# Compression of a current-summing SRAM column by finite output resistance

A column adds $k$ equal cell currents on one bitline and reports the sum as a voltage drop. If each cell current falls with the bitline voltage, the drop grows less than in proportion to $k$. For an even number $N$ of cells the greatest deviation from the line through the end points is close to $Na/8$ of full scale when $Na\ll1$, where $a$ is the discharge exponent per cell defined below.

## Premises and conventions

1. The column has $N$ identical cells. In one operation $k$ of them conduct, $0\le k\le N$, and the others draw no current.
2. The bitline is a constant capacitance $C_b$ at one uniform voltage $V$, measured from ground. It is precharged to $V_{DD}$ and then disconnected from the supply.
3. Each conducting cell draws
$$I(V)=I_0\left(1+\frac{V}{V_A}\right),\qquad I_0>0,\quad V_A>0,$$
over the whole voltage range traversed. Here $I_0$ is the value of this linear law extrapolated to $V=0$. The current at the start of the discharge is $I_0(1+V_{DD}/V_A)$.
4. All conducting cells are on for the same time $t$.

The slope $dI/dV=I_0/V_A$ is the output conductance of one cell, so its output resistance is $r_o=V_A/I_0$. The drop $D(k)=V_{DD}-V(t)$ is counted positive, and full scale means $D_F=D(N)$.

## The drop for $k$ cells

Charge conservation on the bitline gives

$$C_b\frac{dV}{dt'}=-kI_0\left(1+\frac{V}{V_A}\right),\qquad V(0)=V_{DD}.$$

Since $1+V/V_A=(V+V_A)/V_A$, the variables separate:

$$\frac{dV}{V+V_A}=-\frac{kI_0}{C_bV_A}\,dt'.$$

Integration from $0$ to $t$ yields

$$\ln\frac{V(t)+V_A}{V_{DD}+V_A}=-ka,\qquad a=\frac{I_0t}{C_bV_A}=\frac{t}{r_oC_b}.$$

Solving for $V(t)$ and subtracting it from $V_{DD}$ gives

$$\boxed{D(k)=(V_{DD}+V_A)\left(1-e^{-ka}\right)}$$

This also holds for $k=0$, where the drop is zero. For $V_A\to\infty$ at fixed $I_0$, $t$ and $C_b$, it becomes $D(k)=kI_0t/C_b$, which is linear in $k$.

The step added by the next cell is

$$D(k+1)-D(k)=(V_{DD}+V_A)\,e^{-ka}\left(1-e^{-a}\right).$$

Each step is therefore smaller than the one before it by the factor $e^{-a}$. This is the compression: additional cells lower the bitline further during the same time, and the lower voltage reduces the current of every conducting cell.

## Deviation from the end-point line

The end-point line joins $D(0)=0$ to $D(N)=D_F$, so its value at $k$ is $kD_F/N$. Let $x=k/N$ and $s=Na$. The deviation divided by full scale is

$$\delta(x)=\frac{D(k)}{D_F}-\frac{k}{N}=\frac{1-e^{-sx}}{1-e^{-s}}-x.$$

First treat $x$ as continuous on $[0,1]$. The derivatives are

$$\delta'(x)=\frac{s\,e^{-sx}}{1-e^{-s}}-1,\qquad \delta''(x)=-\frac{s^2e^{-sx}}{1-e^{-s}}<0.$$

The function is strictly concave and vanishes at both ends. It is thus positive between them and has one maximum, where $\delta'=0$:

$$e^{-sx_*}=\frac{1-e^{-s}}{s},\qquad x_*=\frac1s\ln\frac{s}{1-e^{-s}}.$$

Inserting this into $\delta$ gives

$$\delta_{\max}=\frac{1}{1-e^{-s}}-\frac1s-\frac1s\ln\frac{s}{1-e^{-s}}.$$

Now set $u=s/2$. The identities $1-e^{-s}=2e^{-u}\sinh u$ and $1/(1-e^{-s})=\tfrac12(1+\coth u)$ turn the two results into

$$x_*=\frac12-\frac{1}{2u}\ln\frac{\sinh u}{u},$$

$$\delta_{\max}=\frac12\left[\coth u-\frac1u+\frac1u\ln\frac{\sinh u}{u}\right].$$

Because $\sinh u>u$ for $u>0$, the maximum lies below the middle of the range.

## Bounds that give $Na/8$

**Upper bound.** Let $L(u)=\coth u-1/u$. The inequality $L(u)<u/3$ is equivalent, after multiplication by $u\sinh u>0$, to

$$u\cosh u-\sinh u<\frac{u^2}{3}\sinh u.$$

Compare the power series. The coefficient of $u^{2n+1}$, for $n\ge1$, is

$$\frac{1}{(2n)!}-\frac{1}{(2n+1)!}=\frac{2n}{(2n+1)!}$$

on the left and

$$\frac{1}{3(2n-1)!}=\frac{2n}{(2n+1)!}\cdot\frac{2n+1}{3}$$

on the right. They agree for $n=1$, and the right one is larger for $n\ge2$, which proves the inequality for $u>0$.

Moreover, $L$ is the derivative of $\ln(\sinh u/u)$, and this logarithm tends to zero as $u\to0$. Integrating $L(u)<u/3$ gives $\ln(\sinh u/u)<u^2/6$. Hence

$$\delta_{\max}<\frac12\left(\frac u3+\frac u6\right)=\frac u4=\frac s8.$$

**Lower bound.** The maximum exceeds the value at the middle, which is

$$\delta\!\left(\tfrac12\right)=\frac{1}{1+e^{-s/2}}-\frac12=\frac12\tanh\frac s4.$$

For $y>0$ we have $\tanh y<y$, so $d(\tanh y)/dy=1-\tanh^2y>1-y^2$. Integration gives $\tanh y>y-y^3/3$. With $y=s/4$, the two bounds combine to

$$\boxed{\frac{Na}{8}\left(1-\frac{(Na)^2}{48}\right)<\delta_{\max}<\frac{Na}{8}}$$

The ratio of $\delta_{\max}$ to $Na/8$ therefore tends to 1 as $Na\to0$.

The two-sided bound on $\delta_{\max}$ is plotted against $Na$, the only parameter it contains, together with the closed formula for continuous $x$. The three curves merge towards small $Na$ and separate as $Na$ grows. At $Na=4$ the closed formula gives 41.7 % of full scale, while the estimate $Na/8$ gives 50 %.

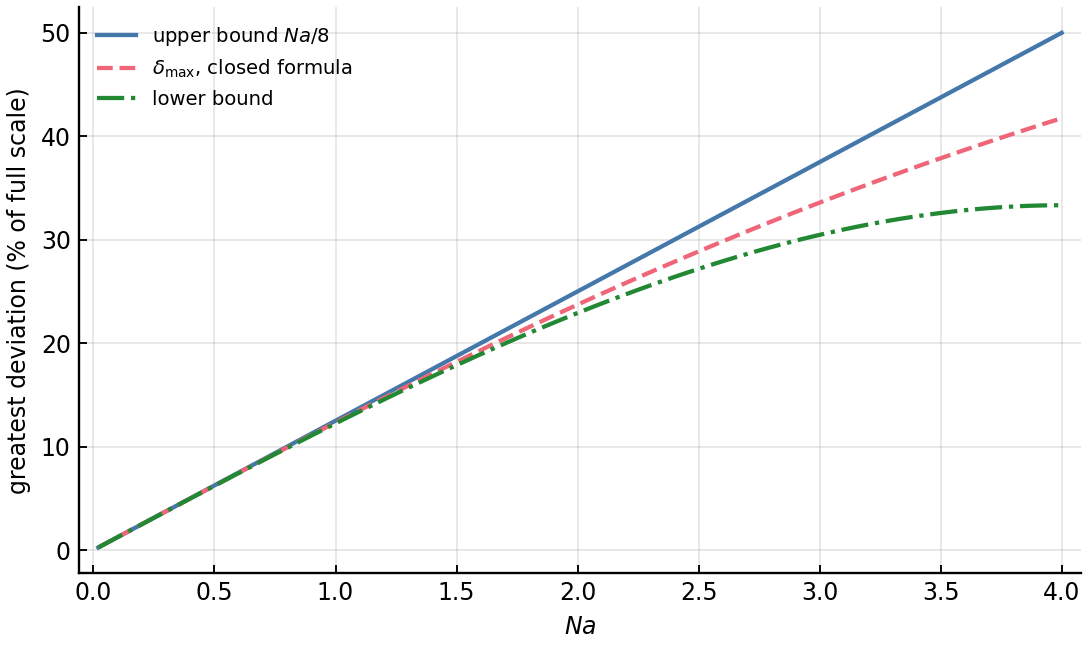

**Integer counts.** For even $N$ the middle $k=N/2$ is an allowed count. The greatest deviation over integer $k$ is then at least $\tfrac12\tanh(Na/4)$ and at most $\delta_{\max}$, so it obeys the same two bounds.

## Expression through the swing

With $D_F$ prescribed, the boxed drop formula at $k=N$ gives

$$Na=-\ln(1-r),\qquad r=\frac{D_F}{V_{DD}+V_A}<1.$$

To first order in $r$, $Na=r$, and the maximum of $\delta(x)$ is

$$\delta_{\max}\simeq\frac{D_F}{8(V_{DD}+V_A)}\ \text{of full scale},\qquad D_F\,\delta_{\max}\simeq\frac{D_F^2}{8(V_{DD}+V_A)}\ \text{in volts}.$$

At fixed $V_{DD}$ and $V_A$, halving the swing halves the relative deviation and quarters the deviation in volts, to this order.

For readout, compare the deviation with the mean step $D_F/N$. In these units it is at most $N\delta_{\max}<N^2a/8$. If $N^2a<4$, the deviation stays below half a mean step. Rounding $ND(k)/D_F$ to the nearest integer then returns the correct $k$ for every count, given a drop that follows the premises without added error.

## Numerical illustration: low-swing column

Take a model column with $N=$ 64 cells, a precharge voltage of 0.8 V, a full-scale drop of 200 mV and an on-time of 0.5 ns. The assumed model parameters are $V_A=$ 4 V and $C_b=$ 100 fF.

The swing ratio is $r=$ 0.0417, so $Na=-\ln(1-r)=$ 0.0426 and $a=$ 6.65 × 10⁻⁴. The definition of $a$ then fixes the required cell current: $I_0=aC_bV_A/t=$ 0.532 µA, or 0.638 µA per cell at the precharge voltage.

| Quantity | Value |
|---|---|
| First step, $D(1)-D(0)$ | 3.19 mV |
| Last step, $D(N)-D(N-1)$ | 3.06 mV |
| Mean step, $D_F/N$ | 3.12 mV |
| Drop at $k=N/2$ | 101.06 mV |
| End-point line at $k=N/2$ | 100.00 mV |
| Estimate $Na/8$ | 0.532 % of full scale |
| $\delta_{\max}$ from the closed formula | 0.532 % of full scale |

At $k=$ 32 the deviation is 1.06 mV. Both neighbouring counts deviate less, and by concavity this is the greatest deviation over all counts. It equals 0.340 mean steps. Since $N^2a=$ 2.72 is below 4, rounding on the end-point line recovers every count in this model column.